# Phase stiffness, the ceiling on $T_c$ and the Uemura line: an error in the layer thickness

The phase stiffness of one superconducting plane follows from the penetration depth of the crystal once a thickness $d$ is assigned to that plane. The attempt worked below is **wrong**. It takes the unit-cell height for $d$ in a crystal with two planes per cell, and so doubles both the stiffness and the ceiling on the transition temperature $T_c$.

## The problem

The task is to reduce muon-spin-rotation (μSR) readings for a cuprate doping series such as La$_{2-x}$Sr$_x$CuO$_4$. The readings here are made up and the crystal is a model, so every result belongs to the model and none to the compound.

The model has an assumed cell height $c$ = 1.3 nm and an assumed number $N$ = 2 of identical conducting planes per cell. The planes may be evenly spaced or grouped into a bilayer. The premises are these:

- Each plane has its own superconducting phase $\theta$, with no Josephson coupling to other planes. Magnetic interactions are left out of the phase-ordering problem.
- A slow variation of the phase costs a free energy $\tfrac12 J(\nabla\theta)^2$ per unit area. This defines the stiffness $J$ of one plane, which is an energy.
- The stiffness satisfies $J(T)\le J(0)$.
- The in-plane penetration depth $\lambda$ is much longer than $c$, so the magnetic field responds to the current averaged over a cell.

Units are SI, $e>0$ is the elementary charge, and $\Phi_0=\pi\hbar/e$ is the flux quantum. Densities count single carriers of effective mass $m^*$, two to a pair.

Three samples have made-up low-temperature field widths $\Delta B$ of 0.6, 1.0 and 1.4 mT, taken as the values at $T=0$. Their made-up transition temperatures, chosen proportional to the widths, are 18, 30 and 42 K. For sample 3, each plane has a parabolic band with an assumed carrier density $n$ = 1.0 × 10¹⁴ cm$^{-2}$ and an assumed mass of 4 electron masses.

We want $J(0)$, the phase-ordering ceiling $T_\theta=\pi J(0)/(2k_B)$, and the ratio $r=T_c/T_\theta$.

### From the muon signal to the penetration depth

Let a field along the stacking axis, with mean induction $B$, form a triangular lattice of straight vortices with point-like cores. The London equation gives the Fourier components of the field as $B/(1+\lambda^2G^2)$. With one flux quantum per vortex, the reciprocal lattice vectors obey

$$G^2=\frac{8\pi^2B}{\sqrt3\,\Phi_0}\,(i^2+ij+j^2),\qquad i,j\ \text{integers}.$$

The muons are taken to sample the field uniformly. Each precesses at an angular frequency equal to its gyromagnetic ratio $\gamma_\mu$ times the local field, so the root-mean-square spread $\sigma$ of frequencies gives the field width $\Delta B=\sigma/\gamma_\mu$.

By Parseval's theorem, $\Delta B^2$ is the sum of the squared components with $G\ne0$. In the limit $\lambda G\gg1$ the mean induction cancels:

$$\Delta B=C\,\frac{\Phi_0}{\lambda^2},\qquad C=\frac{\sqrt{3S}}{8\pi^2},\qquad S=\sum_{(i,j)\ne(0,0)}\frac{1}{(i^2+ij+j^2)^2}. \tag{1}$$

The sum is $S$ = 7.711, which makes $C$ = 0.0609. Sample 3 then has $\lambda$ = 300 nm. The wrong attempt and the mended derivation both start from this value.

## The wrong attempt

**Line W1.** The London relation gives the superfluid density per unit volume:

$$n_v=\frac{m^*}{\mu_0e^2\lambda^2}.$$

**Line W2.** The crystal repeats with period $c$, so the superfluid sheet density of one plane is taken to be

$$n_s^{\rm w}=n_v\,c .$$

The label w marks a wrong quantity.

**Line W3.** The stiffness of a plane is $\hbar^2/(4m^*)$ times its superfluid sheet density, so

$$J^{\rm w}=\frac{\hbar^2c}{4\mu_0e^2\lambda^2}.$$

**Line W4.** The ceiling is $T_\theta^{\rm w}=\pi J^{\rm w}(0)/(2k_B)$.

For sample 3 the **wrong answer** is $J^{\rm w}(0)$ = 7.77 meV and $T_\theta^{\rm w}$ = 142 K. The sample appears to reach a fraction $r^{\rm w}$ = 0.30 of its ceiling.

## The symptom

**The plane holds more superfluid carriers than carriers.** Line W2 gives sample 3 a superfluid sheet density of 1.63 × 10¹⁴ cm$^{-2}$, which is 1.63 times the total density $n$ of the plane.

The same excess appears as a temperature. Equations (6) and (7) below show that a plane with a parabolic band and Fermi energy $E_F$ has $T_\theta\le E_F/(8k_B)$. For sample 3, $E_F$ = 59.8 meV and this limit is 86.8 K. The attempt has returned 142 K, which exceeds it.

**The answer depends on the choice of cell.** A cell of height $2c$ describes the same crystal, with the same planes and the same $\lambda$. Inserted into line W3, it raises the ceiling of sample 3 to 283 K. A property of a plane cannot change when the crystal is merely described differently, so the formula is at fault. This second check needs neither $n$ nor $m^*$.

Two other checks let the error through. The inflated ceiling still lies above $T_c$, so that inequality is satisfied. The plot of $T_c$ against $T_\theta^{\rm w}$ is also still a straight line through the origin, because all three samples are rescaled by the same factor.

## The faulty line

The fault is in **line W2**. A column of unit area and height $c$ contains $n_vc$ superfluid carriers, and these are shared among $N$ planes. Line W2 gives all of them to each plane. The correct count is

$$Nn_s=n_vc,\qquad n_s=n_vd,\qquad d=\frac{c}{N}. \tag{2}$$

The length $d$ is the mean plane spacing. In a bilayer crystal the gaps alternate between some value $s$ and $c-s$, and their mean is $c/2$ whatever $s$ is. Doubling the cell doubles both $c$ and $N$, which leaves $d$ unchanged.

## The mended derivation

### Stiffness of one plane

A phase gradient gives each pair a momentum $\hbar\nabla\theta$. There are $n_s/2$ superfluid pairs per unit area, each of mass $2m^*$, so the flow energy per unit area is

$$\frac{n_s}{2}\,\frac{\hbar^2(\nabla\theta)^2}{2(2m^*)}=\frac12J(\nabla\theta)^2,\qquad J=\frac{\hbar^2n_s}{4m^*}. \tag{3}$$

### Link to the penetration depth

For pairs of charge $-2e$ in a vector potential $\mathbf A$, gauge invariance replaces $\nabla\theta$ by $\nabla\theta+2e\mathbf A/\hbar$. Take $\theta$ uniform and $\mathbf A$ parallel to the planes. There are $N/c$ planes per unit height, and their energy per unit volume must equal the London energy that defines $\lambda$:

$$\frac{N}{c}\,\frac{J}{2}\left(\frac{2eA}{\hbar}\right)^2=\frac{A^2}{2\mu_0\lambda^2}.$$

Solving for the stiffness gives

$$J=\frac{\hbar^2d}{4\mu_0e^2\lambda^2},\qquad d=\frac cN. \tag{4}$$

The sign of the charge, the mass and the positions of the planes within the cell do not appear. Combining line W1 with Eqs. (2) and (3) gives the same result.

### Ceiling on the transition temperature

Around a vortex the phase winds by $2\pi$, so $|\nabla\theta|=1/\rho$ at distance $\rho$. In a plane of size $L$, with core radius $\xi$, the flow energy is

$$\int_\xi^L\frac{J}{2\rho^2}\,2\pi\rho\,d\rho=\pi J\ln\frac L\xi .$$

The core has of order $(L/\xi)^2$ possible positions, which gives an entropy $2k_B\ln(L/\xi)$. The part of the free energy that grows with $L$ is therefore $(\pi J-2k_BT)\ln(L/\xi)$. It turns negative, favouring free vortices, when $k_BT$ exceeds $\pi J/2$.

The Nelson–Kosterlitz relation for this Berezinskii–Kosterlitz–Thouless transition states the same balance with the long-distance stiffness just below the transition, $J(T_c^-)$. With the premise $J(T)\le J(0)$,

$$k_BT_c=\frac\pi2J(T_c^-)\le\frac\pi2J(0)=k_BT_\theta . \tag{5}$$

### Limit for a parabolic band

Let the carriers of one plane have kinetic energy $p^2/(2m^*)$. Let any disorder and interactions depend on positions and not on momenta, and let the equilibrium state be symmetric under time reversal.

A uniform phase gradient $q$ along $x$ is imposed by shifting each carrier's momentum by $\hbar q/2$. The Hamiltonian changes, per carrier, by

$$\frac{\hbar q\,p_x}{2m^*}+\frac{\hbar^2q^2}{8m^*}.$$

The Gibbs–Bogoliubov inequality says that the free energy rises by no more than the average of this change in the unshifted state. The first term averages to zero by time reversal. Per unit area, then, $\tfrac12Jq^2\le n\hbar^2q^2/(8m^*)$, and at any temperature

$$J\le\frac{\hbar^2n}{4m^*},\qquad\text{that is,}\qquad n_s\le n. \tag{6}$$

With two spin states, the non-interacting band has $n=k_F^2/(2\pi)$, where $k_F$ is the Fermi wave number. Its Fermi energy is $E_F=\hbar^2k_F^2/(2m^*)=\pi\hbar^2n/m^*$. Equation (6) becomes $J\le E_F/(4\pi)$, and Eq. (5) gives

$$k_BT_c\le k_BT_\theta\le\frac{E_F}{8}. \tag{7}$$

No step used the strength of the attraction. Under the stated premises, Eq. (7) therefore holds across the crossover from weakly bound BCS pairs to a Bose condensate of tightly bound pairs.

### The Uemura line

By Eq. (5), the ratio $r=T_c/T_\theta$ equals $J(T_c^-)/J(0)$, the fraction of the stiffness that survives up to the transition. Equations (1), (4) and (5) combine to give

$$T_c=r\,\frac{\pi\hbar^2d}{8k_B\mu_0e^2\lambda^2}=r\,\frac{\hbar d}{8k_B\mu_0eC}\,\Delta B, \tag{8}$$

with $\lambda$ and $\Delta B$ taken at $T=0$. A series of samples with common $r$ and $d$ has $T_c\propto1/\lambda^2\propto\sigma$, which is the Uemura line. The ceiling is the line with $r=1$. The slope of the data fixes the product $rd$, so a value of $d$ that is too large by some factor makes $r$ too small by the same factor.

The ceiling $T_\theta$ is plotted against the field width $\Delta B$ for $c$ = 1.3 nm and $N$ = 2, together with the wrong ceiling, which is twice as steep. The made-up transition temperatures lie below both, on a line with $r$ = 0.59, so they do not expose the error. The limit $E_F/(8k_B)$ = 86.8 K of sample 3 does: at that sample's width of 1.4 mT, the correct ceiling stays under it and the wrong one lies above it.

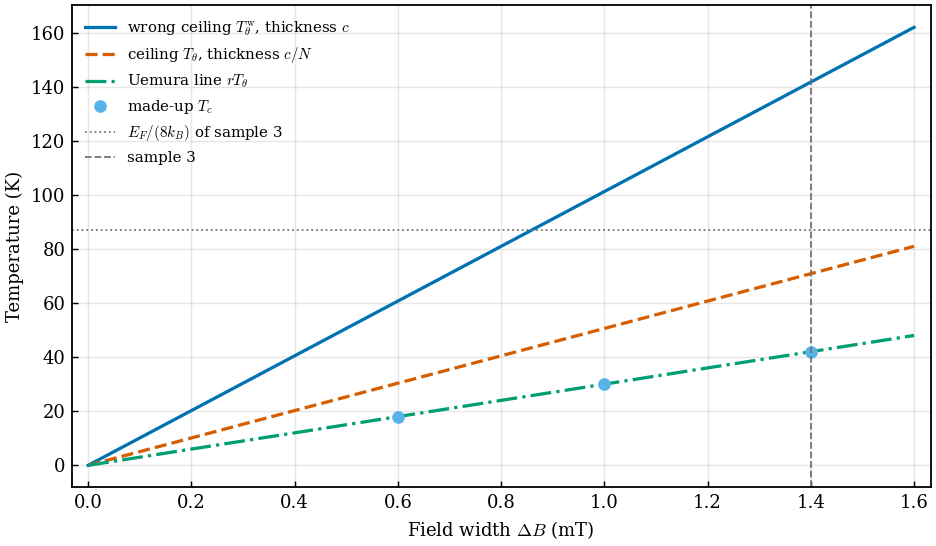

### A locked bilayer is a different model

Suppose instead that the two planes of a bilayer are forced to share one phase, with no coupling between bilayers. Their flow energies add, so the bilayer acts as one sheet of stiffness $2J$. With one bilayer per cell, $2J$ is given by the expression in line W3. The sheet holds $2n$ carriers per unit area, and Eq. (7) is replaced by $k_BT_c\le E_F/4$, with $E_F$ still that of one plane.

This does not rescue the attempt, which assumed independent planes and claimed the stiffness of one of them. For a given $J$, both models have the same $\lambda$, so the field width cannot decide between them. The premise about coupling has to be stated together with $d$.

## The size of the error

Dividing line W3 by Eq. (4) gives

$$\frac{J^{\rm w}}{J}=\frac{T_\theta^{\rm w}}{T_\theta}=\frac{r}{r^{\rm w}}=\frac cd=N .$$

In the model crystal $d$ = 0.650 nm, and the error is a factor of 2 for every sample.

| Sample | $\Delta B$ (mT) | $\lambda$ (nm) | $T_c$ (K) | $J(0)$ (meV) | $J^{\rm w}(0)$, wrong (meV) | $T_\theta$ (K) | $T_\theta^{\rm w}$, wrong (K) |
|---|---|---|---|---|---|---|---|
| 1 | 0.6 | 458 | 18 | 1.67 | 3.33 | 30.4 | 60.7 |
| 2 | 1.0 | 355 | 30 | 2.78 | 5.55 | 50.6 | 101 |
| 3 | 1.4 | 300 | 42 | 3.89 | 7.77 | 70.8 | 142 |

The made-up readings lie on a line of slope 30 K/mT. The correct ceiling has a slope of 50.6 K/mT, and the wrong one has 101 K/mT. The samples thus reach $r$ = 0.59 of their ceiling, where the attempt found 0.30. In terms of stiffness, the planes lose 41% between zero temperature and the transition, where the attempt implies a loss of 70%. Since $J\propto d/\lambda^2$, the slip has the same effect as reading $\lambda$ too short by 29%.

With the mean spacing, both symptoms disappear. Sample 3 has $n_s/n$ = 0.816, which satisfies Eq. (6), and the result no longer depends on the choice of cell. Its temperatures fall in the order that Eq. (7) requires: $T_c$ = 42 K lies below $T_\theta$ = 70.8 K, which lies below $E_F/(8k_B)$ = 86.8 K.